Smoothing and the CUSUM end-point delay: a wrong attempt and its repair

The bias voltage in a metal etch is sampled every dt = 0.01 s. The samples xₙ, measured from their known initial level, are modelled as independent and Gaussian with standard deviation σ. At end point their mean steps from 0 to a known δ, with δ/σ = 0.2. The mean time between false alarms must be at least γ dt, with γ = 10⁶.

The cumulative-sum (CUSUM) test starts at S₀ = 0, updates Sₙ = max(0, Sₙ₋₁ + zₙ) and alarms when Sₙ ≥ h. Let zₙ be the log-likelihood ratio of independent samples, with mean I after end point. By Lorden's theorem, h = ln γ meets the false-alarm requirement, and the mean delay, in the worst case over end-point time and earlier data, is

D ≈ dt (ln γ)/I.  (1)

This is the leading order as γ → ∞, at which no test meeting the requirement is faster. All delays below are leading-order values.

The wrong attempt

Step 1. Smooth the signal, yₙ = a yₙ₋₁ + (1 − a)xₙ, with an assumed a = 0.9. Let the filter settle before testing.

Step 2. The variance falls to s² = (1 − a)²σ²(1 + a² + a⁴ + …) = σ²/K, where K = (1 + a)/(1 − a) = 19.

Step 3. Take zₙ = (δ/s²)(yₙ − δ/2) as the log-likelihood ratio and insert its settled mean after end point, J = Kδ²/(2σ²), into (1).

Step 4. Obtain

D(wrong) ≈ dt (2σ²/δ²)(ln γ)/K = 0.364 s.

The symptom

The predicted delay vanishes as a → 1, although smoothing supplies no new data. The detector also alarms too early.

For a true log-likelihood ratio of independent samples, exp(zₙ) has mean 1 before end point, whatever the values of the earlier samples. By Ville's inequality, a running sum from any given starting sample then reaches h with probability at most exp(−h) = 1/γ. A false alarm within m samples therefore has probability at most m/γ, or 5.00 × 10⁻⁵ for m = 50.

The smoothed samples, however, have covariance s²aᵏ at lag k. Before end point, the sum of the first m increments of Step 3 is Gaussian, with mean −mJ and variance

V = (Kδ²/σ²)[Km − 2(a − aᵐ⁺¹)/(1 − a)²].

Let Φ be the standard normal distribution function. Since Sₘ is at least this sum, the probability of a false alarm within 0.50 s is at least

Φ[−(h + mJ)/√V] = 0.0876.

The faulty line

Step 3 adds single-sample log-likelihood ratios, which presumes independence. Independent samples would give V = (Kδ²/σ²)m. For long sums the correlation multiplies this by K, cancelling the gain from smoothing.

The mended derivation

Factor the joint density into conditional densities. Given yₙ₋₁, the sample yₙ is Gaussian with variance (1 − a)²σ². Its mean is a yₙ₋₁ before end point and a yₙ₋₁ + (1 − a)δ afterwards. The logarithm of the ratio of these densities is

zₙ = (δ/σ²)(rₙ − δ/2), where rₙ = (yₙ − a yₙ₋₁)/(1 − a) = xₙ.

The correct test thus undoes the filter. The rₙ are independent, so (1) applies with I = δ²/(2σ²) = 0.020:

D ≈ dt (2σ²/δ²) ln γ = 6.91 s.

The size of the error

The attempt understates the leading-order delay by the factor K = 19, or by 6.54 s. Its false-alarm probability over the first 50 samples exceeds the ceiling for the correct test by a factor of at least 1700.

Can any amount of smoothing shorten the delay? The plot shows both leading-order delays against a, with δ/σ = 0.2, γ = 10⁶ and dt = 0.01 s held fixed. They agree only at a = 0, where there is no smoothing: the correct delay stays at 6.91 s for every a, while the attempt's prediction falls as 1/K, through 0.364 s at the assumed a = 0.9 and towards zero as a → 1.

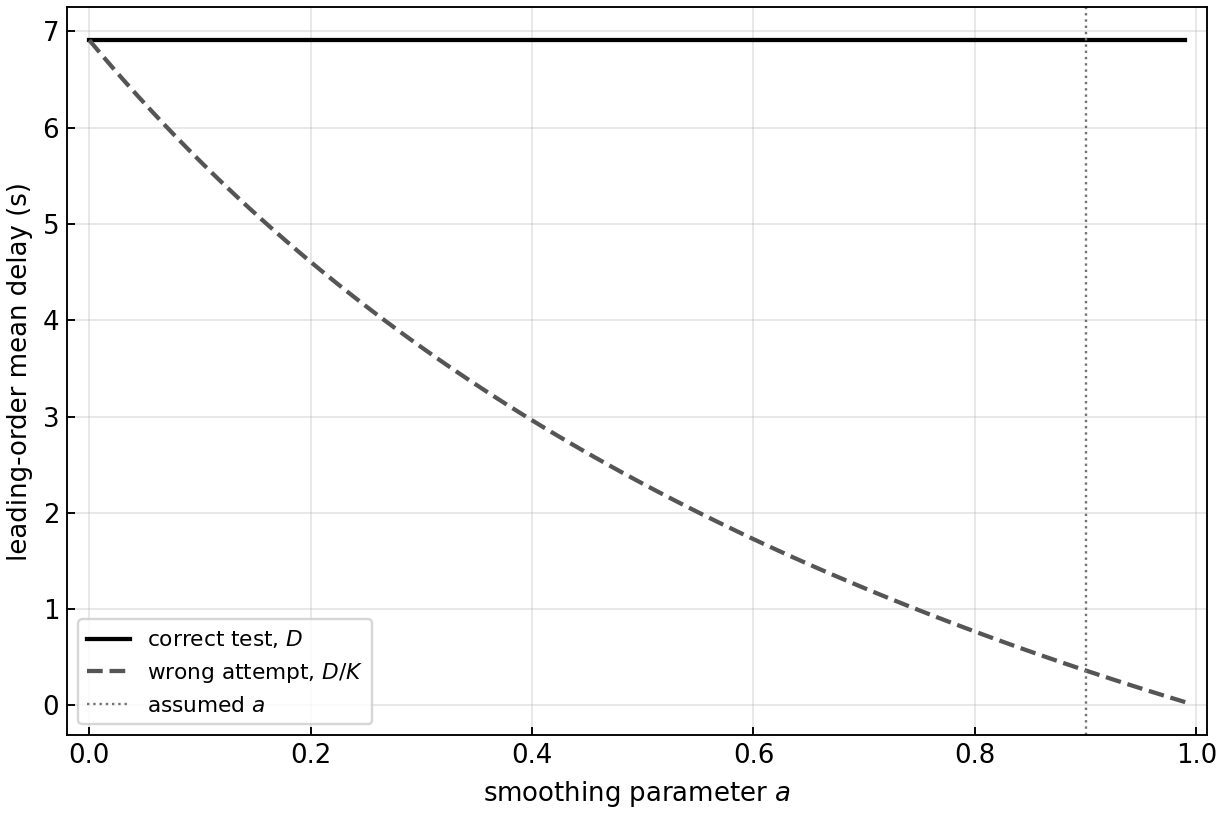

